Threshold voltage of an ohmic p-GaN gate: polarisation charge, Fermi level and band offsets from a thickness series

1. The problem

Five gate stacks consist, from top to bottom, of an ohmic metal contact, Mg-doped p-GaN, an undoped Al0.2Ga0.8N barrier and undoped GaN. They differ in the barrier thickness t and are otherwise alike. The middle one, with t = 15 nm, is the device of interest. For each stack we are given the threshold voltage V_th and the reciprocal w of the quasi-static gate capacitance per area just above threshold, at T = 300 K. The readings are made for this exercise and rounded as data are.

t (nm)   V_th (V)   w (m²/F)
9.0   1.65   150.1
12.0   1.17   181.8
15.0   0.57   216.4
18.0   0.04   251.7
21.0   -0.49   283.1

Each voltage has a standard uncertainty u_V = 0.02 V, each reciprocal capacitance u_w = 0.5 m²/F, and each thickness u_t = 0.1 nm. The thickness gauge also has a zero error, common to all samples, of standard uncertainty u_0 = 0.1 nm, and a common relative scale error of standard uncertainty u_κ = 2 %. All these errors are taken as independent and Gaussian, with zero mean.

We are to find the polarisation charge σ and the permittivity ε of the barrier, the position δ_p = E_F − E_v of the Fermi level in the neutral p-GaN, the acceptor density N_A, and the thickness below which the transistor is normally off, meaning V_th > 0. We are also to decide what the data say about the band offsets, and to give every result an uncertainty.

Two compiled values for GaN at 300 K are used: the gap E_g = 3.44 eV (listed by Wing 2021) and the static dielectric constant along the c axis, ε_s/ε_0 = 10.4 (Ioffe Institute). To the gap we assign an assumed standard uncertainty u_g = 0.01 eV. The dielectric constant is treated as free of error.

2. The model

The coordinate z points downward. The p-GaN fills z < 0, the barrier 0 < z < t, and the undoped GaN z > t. The elementary charge is q > 0, the electrostatic potential is φ, and D is the permittivity times the z component of the field. The premises are these.

(a) Polarisation is represented by fixed sheet charges, −σ at z = 0 and +σ at z = t. The barrier and the GaN buffer hold no other fixed charge, and the field vanishes below the channel.

(b) No current crosses the barrier. The holes of the p-GaN have a flat Fermi level E_Fp, which the ohmic contact ties to the gate metal. The channel electrons have the Fermi level E_Fn of the source. The gate voltage is therefore given by qV_G = E_Fn − E_Fp.

(c) The conduction band edge of the barrier lies above that of the adjoining GaN by ΔE_1 at the upper interface and by ΔE_2 at the lower one. Their mismatch is Δ = ΔE_1 − ΔE_2. Two interfaces with the same offset have Δ = 0.

(d) The channel is a sheet of electrons at z = t with charge −Q per area. Its states begin at the GaN conduction band edge, have the spin-degenerate two-dimensional density m*/(πħ²), and are filled with a sharp step at E_Fn. With η = E_Fn − E_c(t⁺), this gives Q = 0 for η ≤ 0 and Q = C_q η/q for η > 0, where C_q = q²m*/(πħ²). Threshold is the onset η = 0. The mass is an assumed parameter, m* = 0.2 electron masses.

(e) The p-GaN is uniformly doped and thick enough to be neutral far from the barrier. It contains holes obeying Boltzmann statistics and one kind of acceptor, in equilibrium with them, and no other charge. Its assumed parameters are an effective density of valence states N_v = 4 × 10¹⁹ cm⁻³, an acceptor level E_A = 0.17 eV above the valence band edge, and an acceptor degeneracy g = 4.

Results that depend on m*, N_v, E_A or g belong to this model and are not properties of Mg-doped GaN as such.

In the neutral region the hole density is p_0 = N_v exp(−δ_p/kT), with k the Boltzmann constant. The ionised fraction of the acceptors is f = 1/[1 + g exp((E_A − δ_p)/kT)]. With K = (N_v/g) exp(−E_A/kT) this is f = K/(K + p_0), and neutrality, p_0 = fN_A, gives

N_A = p_0 (1 + p_0/K).   (1)

Since d ln p_0/dδ_p = −1/kT and p_0/(K + p_0) = 1 − f, it follows that

d ln N_A/dδ_p = −(2 − f)/kT.   (2)

3. The threshold voltage

Apply Gauss's law from the bottom upward. Below the channel D = 0. The lower interface carries the net charge σ − Q and the upper one −σ. The values D_b in the barrier and D_p at the lower face of the p-GaN are thus

D_b = Q − σ,   D_p = D_b + σ = Q.   (3)

The two polarisation charges drop out of D_p, and the p-GaN carries the charge +Q that balances the channel.

Now follow the conduction band edge along the same path. In the channel it lies at E_Fn − η. On entering the barrier it steps up by ΔE_2. Inside the barrier dE_c/dz = qD_b/ε, so on the way to the top it rises by q(σ − Q)t/ε. On entering the p-GaN it steps down by ΔE_1. Between the interface and the neutral region it changes by −qψ, where ψ = φ(−∞) − φ(0) is the band bending. There the Fermi level lies E_g − δ_p below it. Altogether,

E_Fp = E_Fn − η + ΔE_2 + q(σ − Q)t/ε − ΔE_1 − qψ − (E_g − δ_p),

and premise (b) turns this into

V_G = (E_g − δ_p + Δ)/q + (Q − σ)t/ε + ψ + η/q.   (4)

It remains to find ψ. Let x(z) = q[φ(−∞) − φ(z)]/kT. The local distance of the Fermi level from the valence band edge is δ_p − kTx, so the charge density in the p-GaN is

ρ = q p_0 {eˣ − 1/[f + (1 − f)eˣ]}.

Poisson's equation reads dD/dz = ρ, with D = ε_s(kT/q) dx/dz. Hence D dD = ε_s(kT/q) ρ dx. Integrating from the neutral region, where x and D vanish, to the interface, where D = Q, gives

Q² = 2ε_s kT p_0 G(qψ/kT),   G(x) = eˣ − 1 + (1/f) ln(1 − f + f e⁻ˣ).   (5)

The derivative of G is ρ/(qp_0), which increases strictly with x and vanishes at x = 0. So G is positive everywhere except at G(0) = 0. At threshold Q = 0, and (5) then forces ψ = 0: the p-GaN is at flat band, whatever its doping. Setting Q, ψ and η to zero in (4) gives

V_th = (E_g − δ_p + Δ)/q − σt/ε.   (6)

For equal offsets the step into the barrier and the step out of it cancel, leaving

V_th = (E_g − δ_p)/q − σt/ε.   (7)

Neither the offset nor the gap of the barrier appears. The acceptor density enters only through δ_p, because there is no space charge in the p-GaN at threshold. By (2), dV_th/d ln N_A = kT/[q(2 − f)]. Since 0 < f < 1, a tenfold increase of N_A raises V_th by between 30 and 60 mV.

4. What the data can determine

For small x, G = (2 − f)x²/2 to leading order. The bending ψ has the sign of Q, because ρ has the sign of x. Equation (5) then gives Q = C_p ψ to first order, with the flat-band capacitance

C_p = [ε_s q² p_0 (2 − f)/kT]^(1/2).   (8)

Differentiating (4) with respect to Q just above threshold gives w = t/ε + 1/C_p + 1/C_q. Both measured quantities are therefore linear in t:

V_th = V_0 − st,   s = σ/ε,   V_0 = (E_g − δ_p + Δ)/q,   (9)

w = w_0 + rt,   r = 1/ε,   w_0 = 1/C_p + 1/C_q.   (10)

The data supply four coefficients. The slopes give ε = 1/r and σ = s/r. The intercept V_0 gives the combination δ_p − Δ, so the threshold voltages cannot separate a shift of the Fermi level from a mismatch of the offsets. The intercept w_0 gives C_p and, through (8), a value of δ_p that does not involve Δ. Adding the same energy to ΔE_1 and ΔE_2 changes nothing in (4), so these data carry no information on the size of the offset itself.

5. The fits

The individual errors have the same variance at all points of one series, and we use unweighted least squares. Let n = 5, let t̄ be the mean of the listed thicknesses t_i, and let S = Σ(t_i − t̄)². For readings y_i the fitted slope is Σβ_i y_i and the fitted intercept is Σα_i y_i, where

β_i = (t_i − t̄)/S,   α_i = 1/n − t̄β_i.

Because Σ(t_i − t̄) = 0, these weights obey

Σβ_i = 0,   Σβ_i t_i = 1,   Σβ_i² = 1/S,
Σα_i = 1,   Σα_i t_i = 0,   Σα_i² = A = 1/n + t̄²/S.   (11)

Here t̄ = 15 nm, S = 90 nm² and A = 2.7. The fits give

V_0 = 3.293 V,   s = 0.1803 V/nm,
w_0 = 48.7 m²/F,   r = 11.20 m²/F per nm.

From the slopes, ε/ε_0 = 10.1 and σ = 0.0161 C/m², or σ/q = 1.01 × 10¹³ cm⁻².

6. How the errors carry through

A prefix d now denotes the error of an inferred quantity, to first order in the errors of the data, and u( ) denotes its standard uncertainty. Let e_i and h_i be the reading errors of V_th and w. Let the true thickness of sample i be t_i + τ_i, with

τ_i = θ_i + τ_0 + κt_i.

Here θ_i is the individual error, τ_0 the zero error and κ the scale error, with standard uncertainties u_t, u_0 and u_κ. Plotted against the listed thickness, the readings depart from the true lines by e_i − sτ_i and h_i + rτ_i. The same τ_i appears in both, since both readings come from the same sample. Inserting these departures in the fits and using (11),

ds = −Σβ_i e_i + s(Σβ_i θ_i + κ),
dr = Σβ_i h_i + r(Σβ_i θ_i + κ),
dV_0 = Σα_i e_i − s(Σα_i θ_i + τ_0),
dw_0 = Σα_i h_i + r(Σα_i θ_i + τ_0).   (12)

The scale error reaches the slopes and leaves the intercepts alone. The zero error does the reverse. Both move the points along straight lines and so leave no residuals.

The residuals therefore test the individual errors. Their sum of squares, divided by u_V² + s²u_t² for the voltages and by u_w² + r²u_t² for the reciprocal capacitances, follows a χ² distribution with n − 2 = 3 degrees of freedom, of mean 3 and standard deviation √6. The values found are 3.4 and 3.1. Both lie within one standard deviation of the mean, so the data are consistent with (9) and (10).

Permittivity and polarisation charge. Variances of independent errors add, and (12) gives

[u(ε)/ε]² = (u_w²/r² + u_t²)/S + u_κ²,
[u(s)/s]² = (u_V²/s² + u_t²)/S + u_κ².   (13)

The relative uncertainties are 2.3 % for ε and 2.5 % for s. In the ratio σ = s/r, however,

dσ/σ = ds/s − dr/r = −Σβ_i (e_i/s + h_i/r),

and all three kinds of thickness error have cancelled. Thus

[u(σ)/σ]² = (u_V²/s² + u_w²/r²)/S,   (14)

which gives 1.3 %. Treating the two slopes as independent would give the larger value 3.4 %. The reason for the cancellation is seen by eliminating t between (9) and (10): V_th = V_0 + σw_0 − σw. The charge σ is minus the slope of V_th against w, a relation in which the thickness does not occur.

The normally-off limit. At a chosen true thickness t the fitted threshold has the error dV_0 − t ds. The weights in it are α_i + tβ_i, whose squares sum to 1/n + (t − t̄)²/S. Its variance is therefore

U(t)² = [1/n + (t − t̄)²/S](u_V² + s²u_t²) + s²(u_0² + u_κ²t²).   (15)

For a barrier of 15 nm this gives V_th = 0.59 ± 0.06 V, and more than half of the variance comes from the scale error. The threshold passes through zero at t_0 = V_0/s, with uncertainty U(t_0)/s. The result is t_0 = 18.3 ± 0.4 nm, and thinner barriers give normally-off devices.

The fitted line V_0 − st falls through zero just beyond the fourth of the five readings, plotted here as V_th against the barrier thickness at T = 300 K. The curves on either side lie U(t) above and below the line and cross zero about 0.4 nm from t_0. At the 15 nm of the device of interest even the lower curve is well above zero, so this device is normally off by a margin far larger than its uncertainty.

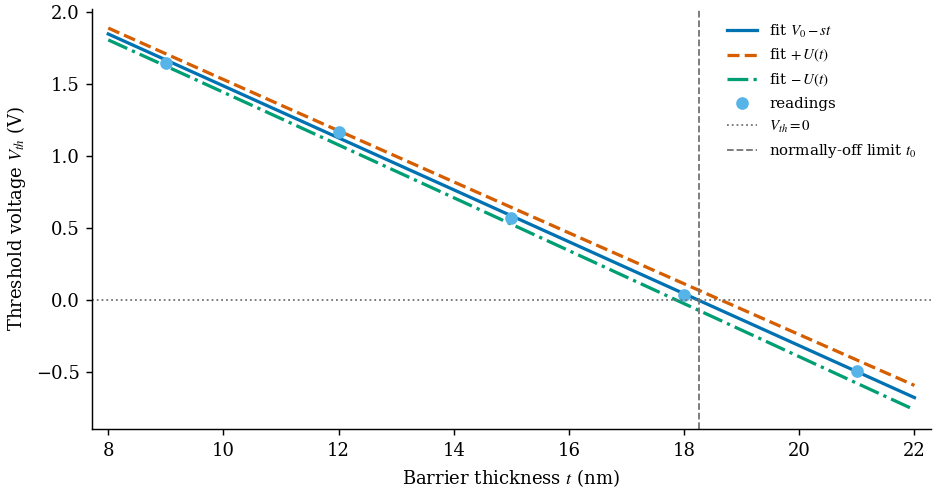

7. The Fermi level from the threshold intercept

Suppose first that the offsets are equal. Then (7) gives δ_p = E_g − qV_0, and (12) gives

u(δ_p)² = u_g² + q²[A(u_V² + s²u_t²) + s²u_0²].   (16)

The result is δ_p = 0.147 ± 0.049 eV. Two things magnify the error. The intercept is an extrapolation to t = 0, which multiplies the variance due to the individual errors of a single point by A. And δ_p is a small difference of two large energies, so that an uncertainty of 1.5 % in V_0, together with that of the gap, becomes 33 % in δ_p.

Equation (1) converts this δ_p into N_A = 1.5 × 10¹⁸ cm⁻³. The dependence is exponential and u(δ_p) exceeds kT, so we evaluate (1) at the two ends of the interval instead of linearising. The ends are 5 × 10¹⁶ and 6 × 10¹⁹ cm⁻³, more than two decades apart. The weak dependence of V_th on doping makes the inverse step ill-conditioned: a tenfold change of N_A moves the threshold by less than a change of 0.33 nm in the barrier thickness does.

8. The Fermi level from the capacitance, and a test of the cancellation

The assumed mass gives 1/C_q = 7.47 m²/F, so (10) yields C_p = 1/(w_0 − 1/C_q) = 0.0243 F/m². Define the density P = kT C_p²/(ε_s q²). By (8),

P = p_0(2 − f) = p_0(K + 2p_0)/(K + p_0).

This is a quadratic equation for p_0 whose two roots have the negative product −PK/2. Its one positive root is

p_0 = {P − K + [(P − K)² + 8PK]^(1/2)}/4.   (17)

With P = 1.03 × 10¹⁸ cm⁻³ and K = 1.39 × 10¹⁶ cm⁻³ we obtain p_0 = 5.2 × 10¹⁷ cm⁻³ and f = 0.026. Then δ_p = kT ln(N_v/p_0), and N_A follows from (1).

To carry the error through, note that df/d ln p_0 = −f(1 − f), so that

Γ = d ln P/d ln p_0 = 1 + f(1 − f)/(2 − f).

An error dw_0 changes ln C_p by −C_p dw_0. It changes ln P by twice as much, and ln p_0 by −2C_p dw_0/Γ. Hence

dδ_p = qλ dw_0,   λ = 2kT C_p/(qΓ),   (18)

where λ = 0.00124 C/m². From (12), u(w_0)² = A(u_w² + r²u_t²) + r²u_0², which gives u(w_0) = 2.3 m²/F. The result is

δ_p = 0.112 ± 0.003 eV.

This uncertainty is less than a tenth of that in (16), because δ_p now depends on the measured quantity through a logarithm multiplied by kT. The acceptor density is N_A = 2.0 × 10¹⁹ cm⁻³. By (2) its relative uncertainty is (2 − f)u(δ_p)/kT = 22 %.

These uncertainties hold with the assumed parameters fixed. Repeating the inversion with N_v doubled raises δ_p by 0.018 eV, which is more than the uncertainty from the data. The value in section 7 needs no N_v, but it needs Δ = 0.

Since the capacitance gives δ_p without reference to the offsets, (9) can now be solved for their mismatch:

Δ = qV_0 − E_g + δ_p.   (19)

Its error is q(dV_0 + λ dw_0) − dE_g. The two intercepts share their thickness errors, and (12) gives

dΔ = qΣα_i (e_i + λh_i) − q(s − λr)(Σα_i θ_i + τ_0) − dE_g.

The variance is therefore

u(Δ)² = u_g² + q²A[u_V² + λ²u_w² + (s − λr)²u_t²] + q²(s − λr)²u_0².   (20)

We find Δ = -0.035 ± 0.047 eV. The mismatch differs from zero by less than its uncertainty. Within the model the data are consistent with the cancellation of the band offsets, and so with (7).

9. Which premises each result needs

Suppose the upper interface carried −σ′ in place of −σ. Equation (3) would become D_b = Q − σ and D_p = Q − σ + σ′. At threshold the p-GaN would no longer be at flat band, but its band bending and its capacitance would be the same in all five stacks, since D_p does not contain t. Both lines would remain straight, with the same slopes and different intercepts. Likewise, if the channel states began a fixed energy above the band edge, that energy would add to qV_0 in the same way as Δ. Straight lines therefore establish neither the flat-band condition nor the equality of the offsets.

The results divide accordingly. The charge at the lower interface, σ/q = 1.01 × 10¹³ cm⁻² with an uncertainty of 1.3 %, and the dielectric constant of the barrier, 10.1 ± 0.2, come from the slopes. The limit t_0 = 18.3 ± 0.4 nm comes from the zero of the fitted line. These three are unaffected by either change of premise and use none of m*, N_v, E_A and g. Reading s/r as the charge at the lower interface does need the charge-free barrier and buffer of premise (a): a fixed charge Q_b per area in the buffer would give D_b = Q − σ − Q_b, and hence s/r = σ + Q_b. The values δ_p = 0.112 eV, N_A = 2.0 × 10¹⁹ cm⁻³ and Δ = -0.035 eV come from interpreting the intercepts, and rest on equal and opposite polarisation charges, a charge-free barrier and buffer, and the channel and acceptor models (d) and (e).